\section*{Temperature gradient at the edge of an absorbing coating during a flash}

\subsection*{Problem}

A model silicon carbide wafer fills the half-space $z\ge 0$. Its surface $z=0$ carries an absorbing coating on the side $x>0$ and is bare on the side $x<0$. A rectangular flash of duration $\tau=$ 2 ms and irradiance 20000 W/cm$^2$ starts at $t=0$, when the temperature is uniform. The model has an assumed thermal conductivity $k=$ 100 W/(m\,K), an assumed thermal diffusivity $D=$ 0.25 cm$^2$/s, and assumed absorptivities 0.8 (coated) and 0.5 (bare). These four parameters are constant. The light is absorbed in the plane $z=0$, the coating neither stores nor conducts heat, and the surface exchanges no other heat.

The absorbed flux $q(x)$ rises from $q_{\rm b}$ far on the bare side to $q_{\rm c}$ far on the coated side, with $\Delta q=q_{\rm c}-q_{\rm b}>0$. The surface gradient is $g=\partial T/\partial x$ at $z=0$; it is positive when the coated side is hotter. The exponential integral is
\begin{equation}
E_1(v)=\int_v^\infty \frac{e^{-r}}{r}\,dr ,\qquad v>0 ,
\end{equation}
and $\gamma$ is Euler's constant.

\begin{enumerate}
\item[(a)] Find $g(x,t)$ during the flash for an ideal edge, at which $q$ jumps at $x=0$. Give its form for $x\to0$. [6 marks]
\item[(b)] Replace the jump by an edge whose slope $dq/dx$ is a single Gaussian basis function of standard deviation $\sigma$. Find $g(0,t)$ in closed form. [5 marks]
\item[(c)] Find the largest gradient over all positions and times in this model. [4 marks]
\item[(d)] Compare the model with the ideal edge and with an arbitrary monotonic edge of bounded slope. [6 marks]
\item[(e)] Evaluate the results for $\sigma=$ 5 $\mu$m. [5 marks]
\item[(f)] Bound the change in the peak gradient at $t=\tau$ when the wafer has thickness $d=$ 0.5 mm and an insulated back. [4 marks]
\end{enumerate}

\subsection*{Solution (a): the ideal edge}

Let an energy $Q$ per unit length be released at one instant along the line $x=x'$, $z=0$ of the insulated surface. After a time $s$ the temperature rise is
\begin{equation}
\theta=\frac{Q}{2\pi k s}\exp\!\left[-\frac{(x-x')^2+z^2}{4Ds}\right].
\label{line}
\end{equation}
This solves the heat equation and has $\partial\theta/\partial z=0$ at $z=0$. The integral of the exponential over the half-plane is $2\pi Ds$. Multiplication by the volumetric heat capacity $k/D$ therefore returns the energy $Q$, which fixes the prefactor.

The flux $q(x')$ acting since $t=0$ is a superposition of such releases. At the surface,
\begin{equation}
T(x,t)-T(x,0)=\int_0^t\!ds\int_{-\infty}^{\infty}\!dx'\,
\frac{q(x')}{2\pi k s}\,e^{-(x-x')^2/(4Ds)} .
\end{equation}
The kernel depends on $x-x'$, so its derivative with respect to $x$ is minus its derivative with respect to $x'$. Integration by parts moves the derivative to $q$; the boundary terms vanish because the kernel decays as a Gaussian. With $dq/dx'=\Delta q\,p(x')$ and $\int p\,dx'=1$,
\begin{equation}
g(x,t)=\frac{\Delta q}{2\pi k}\int_0^t\frac{ds}{s}\int_{-\infty}^{\infty}\!dx'\,p(x')\,e^{-(x-x')^2/(4Ds)} .
\label{general}
\end{equation}
For the ideal edge $p(x')=\delta(x')$. The substitution $r=x^2/(4Ds)$ gives $ds/s=-dr/r$ and maps $0<s<t$ onto $\infty>r>x^2/(4Dt)$. Hence, for $x\ne0$ and $0<t\le\tau$,
\begin{equation}
\boxed{\,g(x,t)=\frac{\Delta q}{2\pi k}\,E_1\!\left(\frac{x^2}{4Dt}\right)\,}
\label{ideal}
\end{equation}

Since $E_1(v)+\ln v\to-\gamma$ for $v\to0$, the gradient near the edge is
\begin{equation}
g(x,t)=\frac{\Delta q}{2\pi k}\left[\ln\frac{4Dt}{x^2}-\gamma+o(1)\right],\qquad x\to0 .
\label{log}
\end{equation}
It diverges logarithmically. In this limit, halving the distance adds the fixed amount $\Delta q\ln2/(\pi k)$.

\textit{Check of the prefactor.} Because $\int_{-\infty}^{\infty}E_1(r^2)\,dr=2\sqrt\pi$, integration of \eqref{ideal} over $x$ gives
\begin{equation}
\int_{-\infty}^{\infty}g\,dx=\frac{2\Delta q}{k}\sqrt{\frac{Dt}{\pi}} .
\label{step}
\end{equation}
This is the difference between the surface temperatures of two half-spaces heated uniformly by $q_{\rm c}$ and $q_{\rm b}$, as it must be far from the edge. The divergent gradient thus belongs to a finite temperature difference.

\subsection*{Solution (b): one Gaussian basis function}

The slope of the flux is now described by
\begin{equation}
p(x')=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-x'^2/(2\sigma^2)},\qquad
q(x)=q_{\rm b}+\frac{\Delta q}{2}\left[1+\operatorname{erf}\frac{x}{\sigma\sqrt2}\right].
\end{equation}
The inner integral in \eqref{general} is a convolution of two Gaussians with variances $\sigma^2$ and $2Ds$. The variances add, and the inner integral becomes
\begin{equation}
\sqrt{\frac{2Ds}{2Ds+\sigma^2}}\;\exp\!\left[-\frac{x^2}{2(2Ds+\sigma^2)}\right].
\end{equation}
With the edge time $s_0=\sigma^2/(2D)$ this gives
\begin{equation}
g(x,t)=\frac{\Delta q}{2\pi k}\int_0^t\frac{ds}{\sqrt{s(s+s_0)}}\,
\exp\!\left[-\frac{x^2}{4D(s+s_0)}\right].
\label{gauss}
\end{equation}
Put $s=s_0\sinh^2y$. Then $ds/\sqrt{s(s+s_0)}=2\,dy$ and $4D(s+s_0)=2\sigma^2\cosh^2y$, so that
\begin{equation}
g(x,t)=\frac{\Delta q}{\pi k}\int_0^{Y(t)}\exp\!\left[-\frac{x^2}{2\sigma^2\cosh^2y}\right]dy,
\qquad
Y(t)=\operatorname{arsinh}\frac{\sqrt{2Dt}}{\sigma}.
\label{yform}
\end{equation}
At the centre of the edge the integrand is 1, and the model is solved in closed form:
\begin{equation}
\boxed{\,g(0,t)=\frac{\Delta q}{\pi k}\,\operatorname{arsinh}\frac{\sqrt{2Dt}}{\sigma}\,}
\label{closed}
\end{equation}

\subsection*{Solution (c): the largest gradient}

\textit{Position.} The exponential in \eqref{gauss} is at most 1 and equals 1 at $x=0$ for every $s$. The rest of the integrand is positive. At each time during the flash the gradient is therefore largest at $x=0$.

\textit{Time during the flash.} By \eqref{closed}, $g(0,t)$ increases with $t$ up to $t=\tau$.

\textit{Time after the flash.} For $t>\tau$ the response is that of a flux switched on at time 0 minus that of the same flux switched on at time $\tau$. The range of integration in \eqref{gauss} becomes $t-\tau<s<t$. The maximum over $x$ remains at $x=0$, where
\begin{equation}
\frac{\partial g(0,t)}{\partial t}=\frac{\Delta q}{2\pi k}\left[\frac{1}{\sqrt{t(t+s_0)}}-\frac{1}{\sqrt{(t-\tau)(t-\tau+s_0)}}\right]<0 .
\end{equation}
The gradient falls from the end of the flash onward. The largest value over all positions and times is
\begin{equation}
g_{\max}=\frac{\Delta q}{\pi k}\,\operatorname{arsinh}\frac{\sqrt{2D\tau}}{\sigma}.
\label{gmax}
\end{equation}
It is finite for every $\sigma>0$ and grows without bound for $\sigma\to0$.

For the ideal edge, the same subtraction applied to \eqref{ideal} gives, at a fixed time $t>\tau$,
\begin{equation}
\lim_{x\to0}g(x,t)=\frac{\Delta q}{2\pi k}\ln\frac{t}{t-\tau}.
\end{equation}
The divergence at the ideal edge thus disappears once the flux has stopped.

\subsection*{Solution (d): comparison with the general statement}

\textit{Away from the edge.} Carrying out the time integral in \eqref{general} first gives, for any $p$,
\begin{equation}
g(x,t)=\frac{\Delta q}{2\pi k}\int_{-\infty}^{\infty}p(x')\,E_1\!\left(\frac{(x-x')^2}{4Dt}\right)dx' .
\label{average}
\end{equation}
The gradient of a smooth edge is the average of the ideal result over the positions $x'$ at which the flux changes. Fix $x\neq0$ and let $\sigma\to0$. The Gaussian weight concentrates at $x'=0$, where the $E_1$ factor is continuous. Near $x'=x$ that factor has an integrable logarithmic singularity, but the weight there tends uniformly to zero. The average therefore tends to $E_1(x^2/(4Dt))$, and the model reproduces \eqref{ideal}.

\textit{At the edge.} For $\sigma\to0$, \eqref{closed} becomes
\begin{equation}
g(0,t)=\frac{\Delta q}{2\pi k}\left[\ln\frac{8Dt}{\sigma^2}+o(1)\right].
\end{equation}
This has the same logarithm and the same coefficient as \eqref{log}, with the edge width in place of the distance. The two expressions agree when the ideal formula is read at
\begin{equation}
x_*=\frac{e^{-\gamma/2}}{\sqrt2}\,\sigma=0.530\,\sigma .
\label{xstar}
\end{equation}
The average \eqref{average} confirms this value, because the Gaussian mean of $\ln(x'^2/\sigma^2)$ is $-\gamma-\ln2$, which is $\ln(x_*^2/\sigma^2)$.

\textit{Arbitrary monotonic edge.} Let $0\le p(x')\le 1/w$, so that $\Delta q/w$ bounds the slope of the flux. For a given $x$ write $f(x')$ for the $E_1$ factor in \eqref{average}; it decreases with $|x-x'|$. Let $f_w$ be its value at $|x-x'|=w/2$, and let $p_w$ equal $1/w$ for $|x-x'|<w/2$ and zero elsewhere. Since $p$ and $p_w$ both integrate to 1,
\begin{equation}
\int(p-p_w)f\,dx'=\int(p-p_w)(f-f_w)\,dx'\le0 .
\end{equation}
The sign follows because inside the interval $p\le p_w$ and $f\ge f_w$, while outside it $p\ge p_w=0$ and $f\le f_w$. The average is thus at most that for a linear ramp of width $w$ centred at $x$. With $u=w/(4\sqrt{Dt})$ and integration by parts,
\begin{equation}
g(x,t)\le\frac{\Delta q}{2\pi k}\,\frac1u\int_0^uE_1(r^2)\,dr
=\frac{\Delta q}{2\pi k}\left[E_1(u^2)+\frac{\sqrt\pi\,\operatorname{erf}u}{u}\right].
\label{bound}
\end{equation}
Every monotonic edge of bounded slope therefore has a finite gradient during the flash. The bound is attained at the centre of the linear ramp, and it grows as $\ln(1/w^2)$ for $w\to0$. For the Gaussian edge, $w=\sqrt{2\pi}\,\sigma$.

\subsection*{Solution (e): numbers}

The step in absorbed flux is the difference of the absorptivities times the irradiance:
\begin{equation}
\Delta q=6000\ \mathrm{W/cm^2},\qquad
\frac{\Delta q}{2\pi k}=0.0955\ \mathrm{K/\mu m}.
\end{equation}
The diffusion length is $\sqrt{4D\tau}=$ 447 $\mu$m. By \eqref{step}, the surface temperatures far on the two sides differ by 151 K at the end of the flash. The model has $Y(\tau)=$ 4.84, and \eqref{gmax} gives
\begin{equation}
g_{\max}=0.924\ \mathrm{K/\mu m}.
\end{equation}
The bound \eqref{bound} for all monotonic edges with the same largest slope is 0.951 K/$\mu$m. The equivalent distance \eqref{xstar} is 2.65 $\mu$m. At twice the flash duration, the gradient at the centre has fallen to 0.0662 K/$\mu$m.

The next table compares \eqref{yform} with \eqref{ideal} at $t=\tau$.

\begin{center}
\begin{tabular}{ccc}
\hline
$x/\sigma$ & Gaussian edge (K/$\mu$m) & ideal edge (K/$\mu$m)\\
\hline
0 & 0.9244 & divergent\\
1 & 0.8429 & 0.8031\\
3 & 0.6070 & 0.5934\\
10 & 0.3655 & 0.3645\\
\hline
\end{tabular}
\end{center}

At $x=10\sigma$ the two results differ by less than one percent. At $x=0$ the Gaussian edge alone gives a finite value.

The dependence of the maximum on the edge width follows from \eqref{gmax}:

\begin{center}
\begin{tabular}{cc}
\hline
$\sigma$ ($\mu$m) & $g_{\max}$ (K/$\mu$m)\\
\hline
50 & 0.486\\
5 & 0.924\\
0.500 & 1.36\\
\hline
\end{tabular}
\end{center}

For $\sigma\to0$, each tenfold narrowing adds $\Delta q\ln10/(\pi k)=$ 0.440 K/$\mu$m. The maximum increases by equal steps while the width shrinks by equal factors.

The plot below shows the surface gradient on the coated side at the end of the flash, $t=\tau=$ 2 ms, for the ideal edge and for Gaussian edges of the three widths in the table, with $\Delta q$, $k$ and $D$ held fixed. Far outside its own width each Gaussian edge follows the ideal result, and closer in it levels off at its $g_{\max}$. The ideal curve keeps rising towards the edge, as a straight line on the logarithmic distance axis.

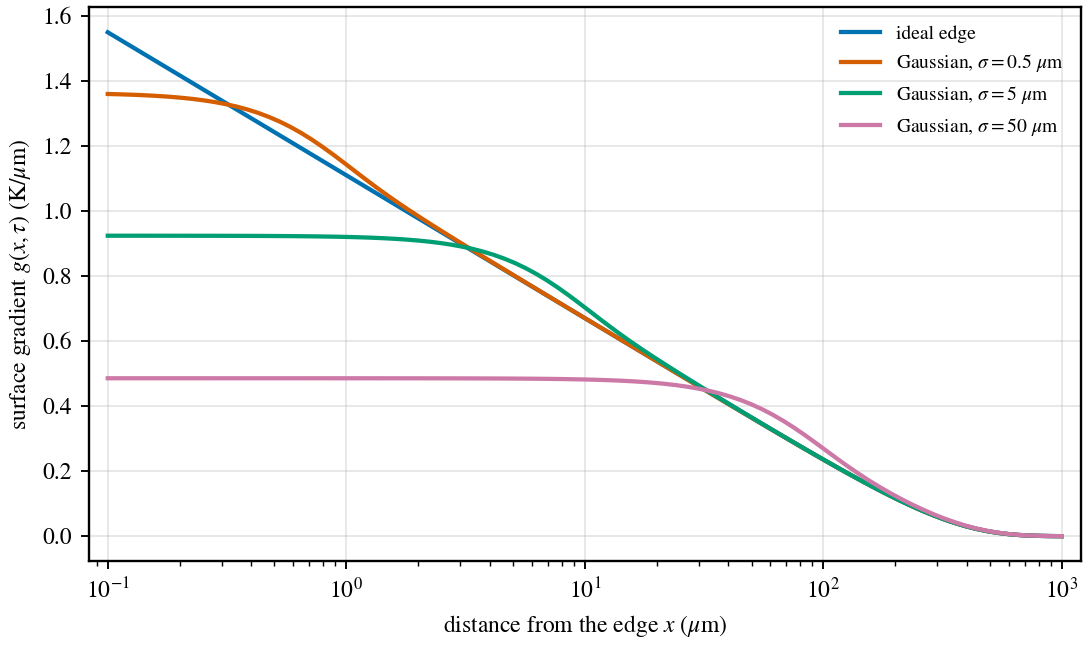

\subsection*{Solution (f): finite thickness}

An insulated back at $z=d$ is represented by image sources at $z=2nd$, with $n$ running over all integers. At the front surface they multiply the kernel by
\begin{equation}
1+2\sum_{n=1}^{\infty}e^{-n^2d^2/(Ds)} .
\end{equation}
The additional gradient at $x=0$, $t=\tau$ is positive. Since $1/\sqrt{s(s+s_0)}<1/s$, it satisfies
\begin{equation}
\delta g<\frac{\Delta q}{\pi k}\sum_{n=1}^{\infty}\int_0^\tau\frac{ds}{s}\,e^{-n^2d^2/(Ds)}
=\frac{\Delta q}{\pi k}\sum_{n=1}^{\infty}E_1(n^2b),\qquad b=\frac{d^2}{D\tau}.
\end{equation}
The definition of $E_1$ gives $E_1(v)<e^{-v}/v$. With $n^2\ge1+3(n-1)$ in the exponent and $n^2\ge1$ in the denominator, the sum is bounded by a geometric series:
\begin{equation}
\frac{\delta g}{g_{\max}}<\frac{1}{Y(\tau)}\,\frac{e^{-b}}{b\,(1-e^{-3b})} .
\end{equation}
Here $b=$ 5, and the right-hand side is 0.0278 percent. For this model wafer, the finite thickness raises the half-space peak gradient at the end of the flash by less than one part in a thousand.